## Fragment lengths of an oxide gripped on both faces

**Problem.** A brittle SnO₂ layer of thickness $t$ lies between two solid tin pads pressed together in thermocompression bonding. Find the range of fragment lengths left when the pads have stretched the layer until no fragment breaks any more.

**Premises.** Stretching is along $x$, and forces are taken per unit width. Tensile stress $\sigma$, averaged over the thickness, is positive. The layer breaks where $\sigma$ reaches its uniform strength $s$. Tin grips both faces equally, its shear traction on each face cannot exceed the shear yield stress $k$, and fragment ends carry no force. In the final state both interfaces slide over the whole length of each fragment, with traction $k$ directed from its middle towards its ends. The initial layer is longer than $2st/k$.

The model takes $t=$ 5 nm, with an assumed strength $s=$ 1 GPa and an assumed yield stress $k=$ 10 MPa.

### Wrong attempt

**This attempt is wrong, and so is its answer.** Balance half a fragment of length $L$ against the shear traction:

$$\sigma_{\rm mid}\,t = k\,\frac{L}{2}\quad\Rightarrow\quad \sigma_{\rm mid}=\frac{kL}{2t}.$$

Survival requires $\sigma_{\rm mid}<s$, so $L<2st/k$. A break needs a distance of at least $st/k$ from each end to build up the stress $s$. Hence

$$\frac{st}{k}\le L<\frac{2st}{k}\qquad\text{(wrong)},$$

or 500 nm to 1000 nm.

### The symptom

Cut the layer in thought along its mid-plane. Mirror symmetry makes the shear stress there zero. Each half-layer therefore has thickness $t/2$ and is loaded on one face, so that

$$\sigma_{\rm mid}\,\frac{t}{2}=k\,\frac{L}{2}\quad\Rightarrow\quad \sigma_{\rm mid}=\frac{kL}{t}.$$

This is twice the stress found for the whole layer, although both describe the same fragment.

### The faulty line

The fault is $\sigma_{\rm mid}\,t=kL/2$. It pairs the full thickness $t$ with the traction on a single face. Two faces pull on the half-fragment, so the right-hand side must be $2k\,(L/2)$.

### Mended derivation

Let $x$ be the distance from the left end and $\tau(x)$ the traction on each face, positive towards that end. Force balance on the piece from $0$ to $x$ gives

$$\sigma(x)\,t=2\int_0^x\tau(x')\,dx'\le 2kx .$$

The same bound holds from the right end. A break at $\sigma=s$ thus lies at least $st/(2k)$ from either end, and both new pieces are at least that long.

In the final state $\tau=k$ on the left half, and the stress peaks at the middle:

$$\sigma_{\rm mid}=\frac{2k}{t}\,\frac{L}{2}=\frac{kL}{t}.$$

A fragment survives if $kL/t<s$. The final lengths therefore obey

$$\boxed{\frac{st}{2k}\le L<\frac{st}{k}}$$

### Size of the error

| | Lower bound (nm) | Upper bound (nm) |
|---|---|---|
| Wrong: one face loaded | 500 | 1000 |
| Correct: both faces loaded | 250 | 500 |

Both bounds of the attempt are too large by a factor of 2. The two ranges do not overlap: every length the attempt allows satisfies $L\ge st/k$, hence $\sigma_{\rm mid}\ge s$, and such a fragment breaks again. At the attempt's upper bound the balance would demand a mid-fragment stress of $2s$, or 2 GPa in this model.

The correct balance, with both faces loaded, is compared with the wrong one-face balance by plotting $\sigma_{\rm mid}$ against $L$ for $t=$ 5 nm and $k=$ 10 MPa. The correct line reaches the strength $s=$ 1 GPa at $L=$ 500 nm, the wrong one only at 1000 nm.

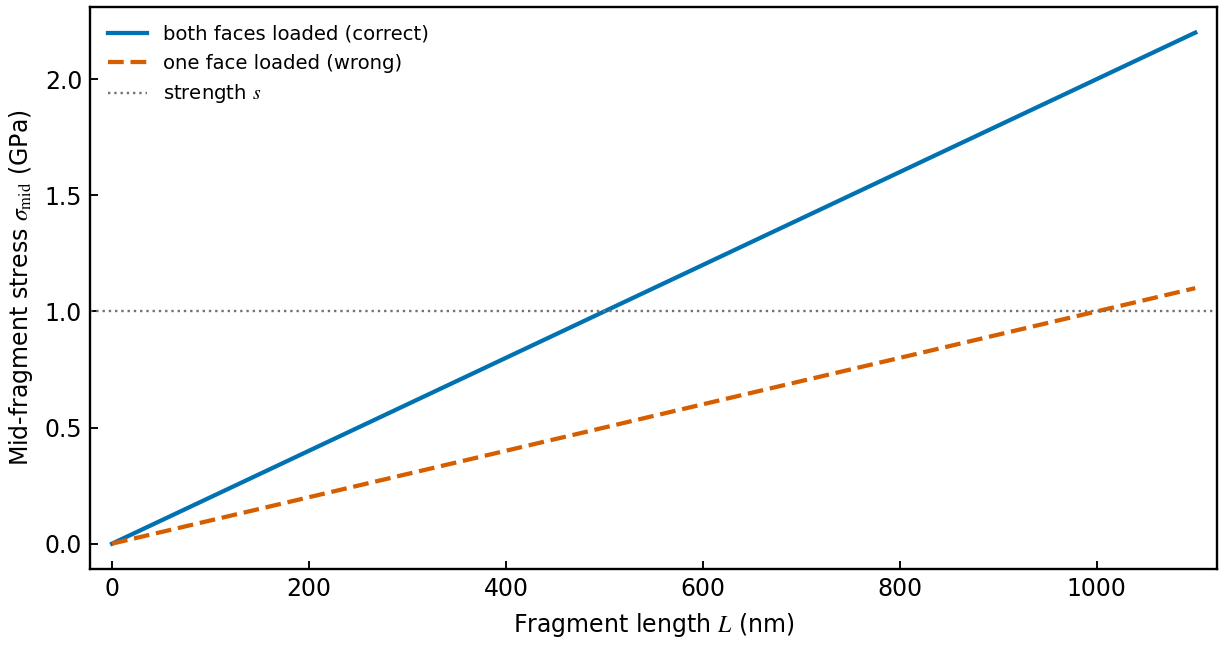

The attempt's range is correct for a different loading: tin on one face and a traction-free opposite face, with the other premises unchanged.